# Copper atoms leaving in clusters under argon bombardment

## Problem

A copper target is bombarded with Ar⁺ ions of energy 5 keV. Let $Y_n$ be the number of particles of exactly $n$ bound copper atoms that leave the surface per incident ion. The count covers all charge states, directions and emission energies, and is taken as the particles leave, before any later break-up. Monomers are the case $n=1$; "cluster" means $n\ge 2$.

The model assumes a power law for every size,

$$Y_n = Y_1\,n^{-d},\qquad n=1,2,3,\dots$$

Data:

| Quantity | Value | Status |
|---|---|---|
| Dimer-to-monomer number ratio $r=Y_2/Y_1$ | 0.06 | invented reading |
| Total yield $Y$, counting every atom, free or bound | 6 atoms per ion | assumed |
| Incident ion current $I$, singly charged ions | 0.002 A | given |
| Bombardment time $t$ | 600 s | given |
| Mass of a copper atom $m$ | 63.546 amu | given |

The ion energy labels the condition to which $r$ and $Y$ refer. It does not enter the formulas separately.

**(a)** Derive the fraction $F$ of sputtered atoms that leave bound in clusters, and find the values of $d$ for which the total atom yield is finite at fixed $Y_1>0$.

**(b)** Find $d$ and $F$.

**(c)** Find the fraction of emitted *particles* that are clusters, and the mean number of atoms per cluster.

**(d)** Find the copper mass that leaves in clusters during the bombardment.

**(e)** Suppose that the reading had been $r=1/4$ and that the power law stopped at a largest size $N$. Find $F$ for $N=$ 100 and its limit as $N\to\infty$.

## Solution

### (a) Atom fraction

Each particle of size $n$ carries $n$ atoms, so size $n$ contributes $nY_n=Y_1n^{1-d}$ atoms per ion. The total atom yield is

$$Y=\sum_{n=1}^{\infty} nY_n = Y_1\sum_{n=1}^{\infty}\frac{1}{n^{d-1}} .$$

By the integral test this sum converges if and only if $d-1>1$, that is, $d>2$. It is then the Riemann zeta function, defined for $s>1$ by $\zeta(s)=\sum_{n\ge1}n^{-s}$:

$$Y=Y_1\,\zeta(d-1).$$

The monomers carry $Y_1$ atoms per ion, and the clusters carry the remainder $Y-Y_1$. Hence

$$\boxed{F=\frac{Y-Y_1}{Y}=1-\frac{1}{\zeta(d-1)},\qquad d>2.}$$

The prefactor $Y_1$ has cancelled, so $F$ depends on the exponent alone.

### (b) Exponent and value of $F$

Setting $n=2$ in the power law gives $r=2^{-d}$, so

$$d=\frac{\ln(1/r)}{\ln 2}.$$

With $r=$ 0.06 this is $d=$ 4.059. It exceeds 2, so the formula of part (a) applies with $s=d-1=$ 3.059.

To evaluate $\zeta(s)$, add the first ten terms and bound the rest. The function $x^{-s}$ is convex for $x>0$. Each term is therefore no larger than the integral over the unit interval centred on it, while the trapezoidal sum is no smaller than the integral. This gives

$$\frac{11^{1-s}}{s-1}+\frac{11^{-s}}{2}\;\le\;\sum_{n=11}^{\infty}n^{-s}\;\le\;\frac{(21/2)^{1-s}}{s-1}.$$

The first ten terms add up to 1.18697. The remainder lies between 0.003812 and 0.003836, so $\zeta(s)$ lies between 1.19078 and 1.19080. Taking $\zeta(s)=$ 1.191,

$F=1-1/\zeta(s)=$ **0.1602**, or 16.0 % of the sputtered atoms.

The monomer yield follows from $Y_1=Y/\zeta(d-1)$:

$Y_1=$ (6 atoms per ion) / 1.191 = 5.039 atoms per ion.

The clusters carry

$Y-Y_1=FY=$ 0.9613 atoms per ion.

The distribution over sizes is as follows.

| Size $n$ | Particles per ion, $Y_n$ | Atoms per ion, $nY_n$ |
|---|---:|---:|
| 1 | 5.039 | 5.039 |
| 2 | 0.302 | 0.605 |
| 3 | 0.0583 | 0.175 |
| 4 | 0.0181 | 0.0726 |
| 5 and above | 0.0161 | 0.109 |

### (c) Particle fraction and mean cluster size

Counting particles instead of atoms removes the weight $n$. The total number of particles per ion is

$$\sum_{n=1}^{\infty}Y_n=Y_1\,\zeta(d),$$

of which $Y_1$ are monomers. The cluster fraction by number is therefore

$$G=1-\frac{1}{\zeta(d)}.$$

With $\zeta(d)=$ 1.0784, $G=$ **0.0727**. This is smaller than $F$, because $\zeta(d)<\zeta(d-1)$ term by term.

How do the two cluster fractions depend on the measured ratio $r$? The plot shows $F$ and $G$ against $r$ for the power law without a largest size, with the reading $r=$ 0.06 marked. Both fractions rise with $r$, but towards the right-hand edge, where $d$ approaches 2, $F$ nears 1 while $G$ stays below one half.

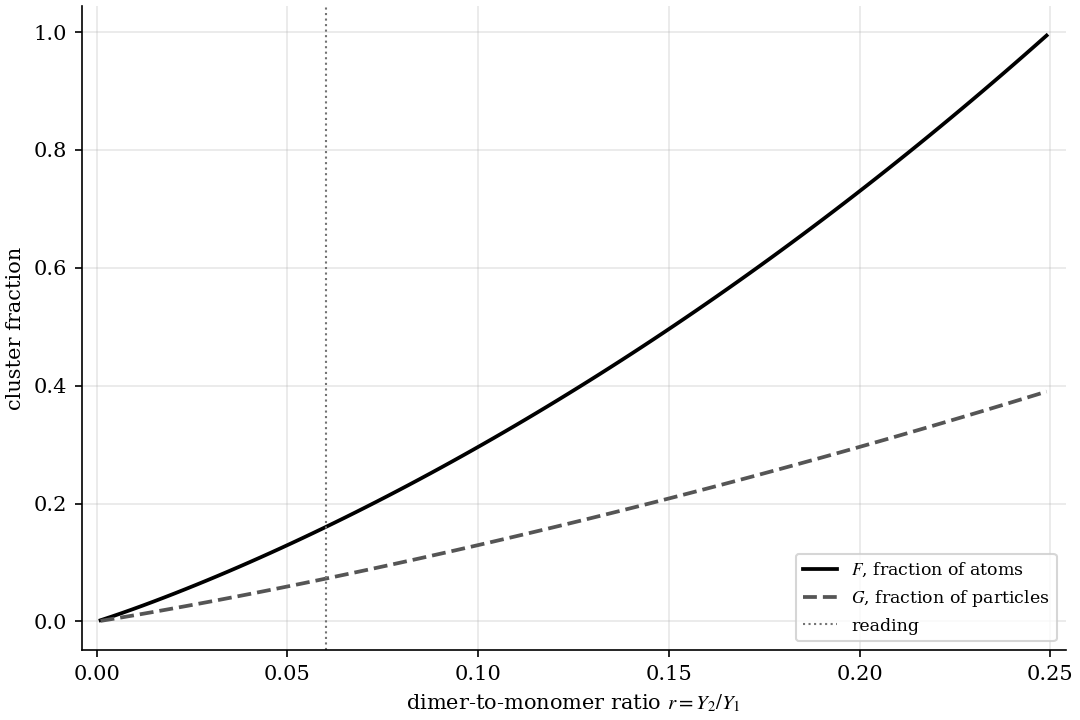

The mean number of atoms per cluster is the atom yield in clusters divided by the number of clusters:

$$\langle n\rangle_{n\ge2}=\frac{Y_1[\zeta(d-1)-1]}{Y_1[\zeta(d)-1]}=\frac{\zeta(d-1)-1}{\zeta(d)-1}.$$

Its value is **2.43 atoms per cluster**.

### (d) Mass carried by clusters

Each incident ion brings one elementary charge $e$, so the number of ions is

$$N_{\mathrm{ion}}=\frac{It}{e}.$$

Numerically, (0.002 A)(600 s) / (1.6022 × 10⁻¹⁹ C) = 7.490 × 10¹⁸ ions, since 1 A s = 1 C.

Each ion removes $FY$ atoms in clusters, each of mass $m$:

$$M_{\mathrm{cl}}=N_{\mathrm{ion}}\,F\,Y\,m.$$

The atomic mass is $m=$ 63.546 amu = 1.055 × 10⁻²⁵ kg. Thus

$M_{\mathrm{cl}}=$ (7.490 × 10¹⁸ ions)(0.9613 atoms per ion)(1.055 × 10⁻²⁵ kg per atom) = **7.60 × 10⁻⁷ kg**.

The total mass removed is $N_{\mathrm{ion}}Ym=$ 4.74 × 10⁻⁶ kg, and the ratio of the two masses is $F$. These masses belong to the model with the assumed yield and power law.

### (e) The boundary exponent

The reading $r=1/4$ gives $d=2$. The infinite sum in part (a) then diverges, so the largest size $N$ must be kept:

$$F_N=1-\left(\sum_{n=1}^{N}n^{1-d}\right)^{-1}=1-\frac{1}{H_N},\qquad H_N=\sum_{n=1}^{N}\frac1n .$$

For $N=$ 100, $H_N=$ 5.187 and $F_N=$ **0.807**.

Comparison with the integral of $1/x$ gives $H_N>\ln(N+1)$. Hence $H_N\to\infty$ and **$F_N\to1$**.

The same limit holds for every $d<2$, because then $n^{1-d}\ge n^{-1}$ and the sum is at least $H_N$. What diverges for $d\le2$ is the atom yield at fixed $Y_1$; the fraction itself stays below 1 for each finite $N$. If instead the total $Y$ is held fixed, the monomer yield $Y_1=Y(1-F_N)$ tends to zero as $N$ grows.